Tilted mass tensor and cyclotron masses of the L pockets in bismuth-type crystals

STATEMENT

Premises and conventions. The crystal is rhombohedral with point group D3d. Its electron pockets sit at three inequivalent L points, which the threefold rotation carries into one another. The group of each L point is C2h. The band at L is non-degenerate apart from spin, its energy E is analytic in the wave vector, and L is a minimum with a positive definite quadratic form. Energies are kept to second order in k, the wave vector measured from L.

The axes are right-handed: x is a binary (twofold) axis, y a bisectrix axis and z the trigonal axis. Pocket A is the one whose own twofold axis is x, so its mirror plane is yz. Pockets B and C follow from A by rotations through +2π/3 and −2π/3 about z. A superscript ᵀ marks the transpose. The mass tensor M is defined by

E(L + k) = E(L) + (ħ²/2) kᵀ M⁻¹ k.

Result 1, form of the tensor. For pocket A,

M_A =
[ m₁  0   0  ]
[ 0   m₂  m₄ ]
[ 0   m₄  m₃ ]

det M_A = m₁(m₂m₃ − m₄²).

Result 2, tilt. One principal axis is x, with mass m₁. The other two lie in the yz plane, at angles θ and θ + π/2 from +y towards +z, with

tan 2θ = 2m₄/(m₂ − m₃),
m± = (m₂ + m₃)/2 ± Δ, Δ = √[((m₂ − m₃)/2)² + m₄²].

For Δ > 0, the choice cos 2θ = (m₂ − m₃)/(2Δ), sin 2θ = m₄/Δ makes θ the direction of the larger mass m₊.

Result 3, cyclotron masses. Let D = det M_A. In a uniform magnetic field along the unit vector b, a pocket with mass tensor M has m_c = √[det M/(bᵀMb)]. Hence:

Field along z (trigonal): A, B and C share m_c = √(D/m₃).
Field along x (binary): A has √(D/m₁) = √(m₂m₃ − m₄²); B and C share 2√[D/(m₁ + 3m₂)].
Field along y (bisectrix): A has √(D/m₂); B and C share 2√[D/(3m₁ + m₂)].

For the binary and bisectrix directions the two masses differ if and only if m₁ ≠ m₂.

PROOF

Step 1. There is no linear term.
Inversion gives E(L + k) = E(−L − k). Since 2L is a reciprocal lattice vector, −L − k is equivalent to L − k. Thus E(L + k) = E(L − k), and the expansion about L contains no odd powers of k. To second order it is set by a symmetric matrix W = M⁻¹.

Step 2. Symmetry leaves one off-diagonal element.
The twofold rotation about x is C = diag(1, −1, −1). It maps L of pocket A to an equivalent point, so E(L + Ck) = E(L + k) and CWC = W. The product CWC has the elements of W, except that W_xy and W_xz change sign. Both therefore vanish. W_yz keeps its sign and is allowed. Inversion leaves every quadratic form unchanged, and the mirror is the product of inversion and C, so neither adds a condition.

With d = W_yy W_zz − W_yz², inversion of the matrix W gives

m₁ = 1/W_xx, m₂ = W_zz/d, m₃ = W_yy/d, m₄ = −W_yz/d.

M_A thus has the form in Result 1, and expansion along its first row gives the determinant. The sign of m₄ depends on the chosen sense of y: turning the axes by half a turn about z reverses x and y, and with them the signs of m₄ and θ.

Step 3. Diagonalisation in the mirror plane.
Take the orthogonal unit vectors u = (0, cos θ, sin θ) and w = (0, −sin θ, cos θ). Multiplication gives

wᵀM_A u = m₄ cos 2θ − ½(m₂ − m₃) sin 2θ,
uᵀM_A u = ½(m₂ + m₃) + ½(m₂ − m₃) cos 2θ + m₄ sin 2θ.

The vectors are principal axes when the first expression vanishes, which is the condition for tan 2θ. If m₂ = m₃ and m₄ ≠ 0, the condition reads cos 2θ = 0. Inserting the stated cosine and sine into the second expression gives ½(m₂ + m₃) + Δ = m₊. The trace m₂ + m₃ of the block then leaves m₋ for w.

At an energy ε above the minimum, the surface of constant energy has the semi-axis √(2mᵢε)/ħ along a principal axis of mass mᵢ. The longer of its two axes in the mirror plane therefore points along u.

Step 4. Cyclotron mass of a general ellipsoid.
Let the electron charge be −e with e > 0, and let the field be Bb with B > 0. The collisionless semiclassical equations are

v = (1/ħ)∂E/∂k = ħM⁻¹k, ħ dk/dt = −eB v × b.

Eliminating k gives M dv/dt = −eB Kv, where Kv = v × b and

K =
[ 0    b_z  −b_y ]
[ −b_z 0    b_x  ]
[ b_y  −b_x 0    ]

A solution v = v₀ exp(−iωt) with v₀ ≠ 0 requires det(λM − sK) = 0, with λ = iω and s = eB.

To expand this determinant, note that M is symmetric and K antisymmetric. Transposition changes sK to −sK but leaves the determinant unchanged, so only even powers of s occur. The term without s is λ³ det M. The term in s² is λs² tr(M adj K), where adj K is the transposed matrix of cofactors. Working out the 2 × 2 minors of K gives adj K = bbᵀ, and tr(Mbbᵀ) = bᵀMb. Therefore

det(λM − sK) = λ³ det M + λs² bᵀMb.

Setting λ = iω and s = eB, the nonzero roots obey

ω² = e²B² bᵀMb/det M.

The cyclotron mass is defined by |ω| = eB/m_c, which gives m_c = √[det M/(bᵀMb)].

Step 5. The three pockets.
Let R be the rotation through 2π/3 about z. Crystal symmetry gives E(RL + Rk) = E(L + k), so M_B = R M_A Rᵀ. With cos(2π/3) = −1/2 and sin(2π/3) = √3/2,

M_B =
[ (m₁ + 3m₂)/4    √3(m₂ − m₁)/4   −√3m₄/2 ]
[ √3(m₂ − m₁)/4   (3m₁ + m₂)/4    −m₄/2   ]
[ −√3m₄/2         −m₄/2           m₃      ]

The opposite rotation reverses the sign of √3/2. M_C therefore follows from M_B by reversing the xy and xz elements and their transposes. Rotations leave the determinant equal to D for all pockets.

For b along x, y or z, bᵀMb is the corresponding diagonal element:

Along x: m₁ for A, (m₁ + 3m₂)/4 for B and C.
Along y: m₂ for A, (3m₁ + m₂)/4 for B and C.
Along z: m₃ for A, B and C.

Substitution into the formula of Step 4 gives Result 3. The differences between the entries for A and for B and C are 3(m₁ − m₂)/4 along x and 3(m₂ − m₁)/4 along y. Both vanish if and only if m₁ = m₂, which proves the last statement. ∎

ILLUSTRATION: A MODEL OF THE ELECTRON POCKETS OF GREY ARSENIC

The model places the electron pockets of grey arsenic at L under the premises above. Its mass parameters are assumed, in units of the free-electron mass mₑ: m₁ = 0.15, m₂ = 1.0, m₃ = 0.2 and m₄ = 0.25. The results below belong to this model.

The combination m₂m₃ − m₄² is 0.138 mₑ². It is positive, as are m₁ and m₂, so M_A is positive definite. Since m₂ > m₃, the tilt of the m₊ axis is

θ = ½ arctan[2m₄/(m₂ − m₃)] = 16.0°.

The principal masses in the mirror plane are m₊ = 1.07 mₑ and m₋ = 0.128 mₑ.

For a given field of 1 T, the cyclotron masses and the frequencies f = eB/(2πm_c) are:

Trigonal field, pockets A, B and C: m_c = 0.321 mₑ, f = 87.2 GHz.
Binary field, pocket A: m_c = 0.371 mₑ, f = 75.5 GHz.
Binary field, pockets B and C: m_c = 0.162 mₑ, f = 173 GHz.
Bisectrix field, pocket A: m_c = 0.144 mₑ, f = 195 GHz.
Bisectrix field, pockets B and C: m_c = 0.239 mₑ, f = 117 GHz.

The model thus has one cyclotron frequency for the trigonal field and two for each of the other fields.

The cyclotron mass of pocket A is smallest not along the bisectrix axis but at 16.0° from it, where the field lies along the m₊ axis of that pocket. The curves show m_c for a field turned in the yz plane by the angle φ from +y towards +z, with the mass parameters fixed at m₁ = 0.15, m₂ = 1.0, m₃ = 0.2 and m₄ = 0.25 in units of mₑ. Pockets B and C share one curve throughout this plane, and it meets the curve of A at the trigonal axis.

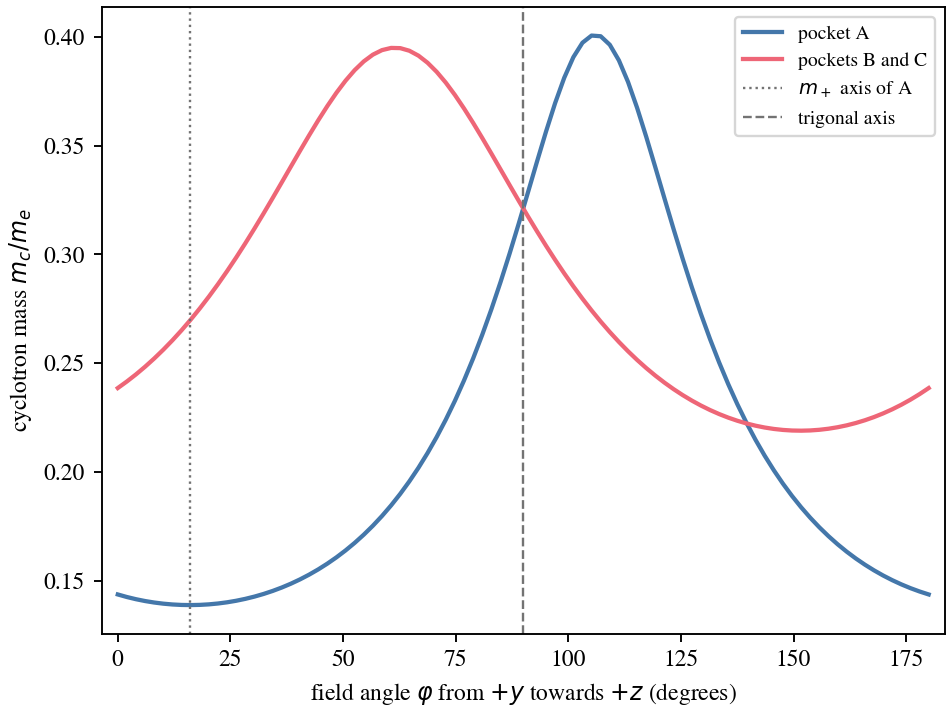

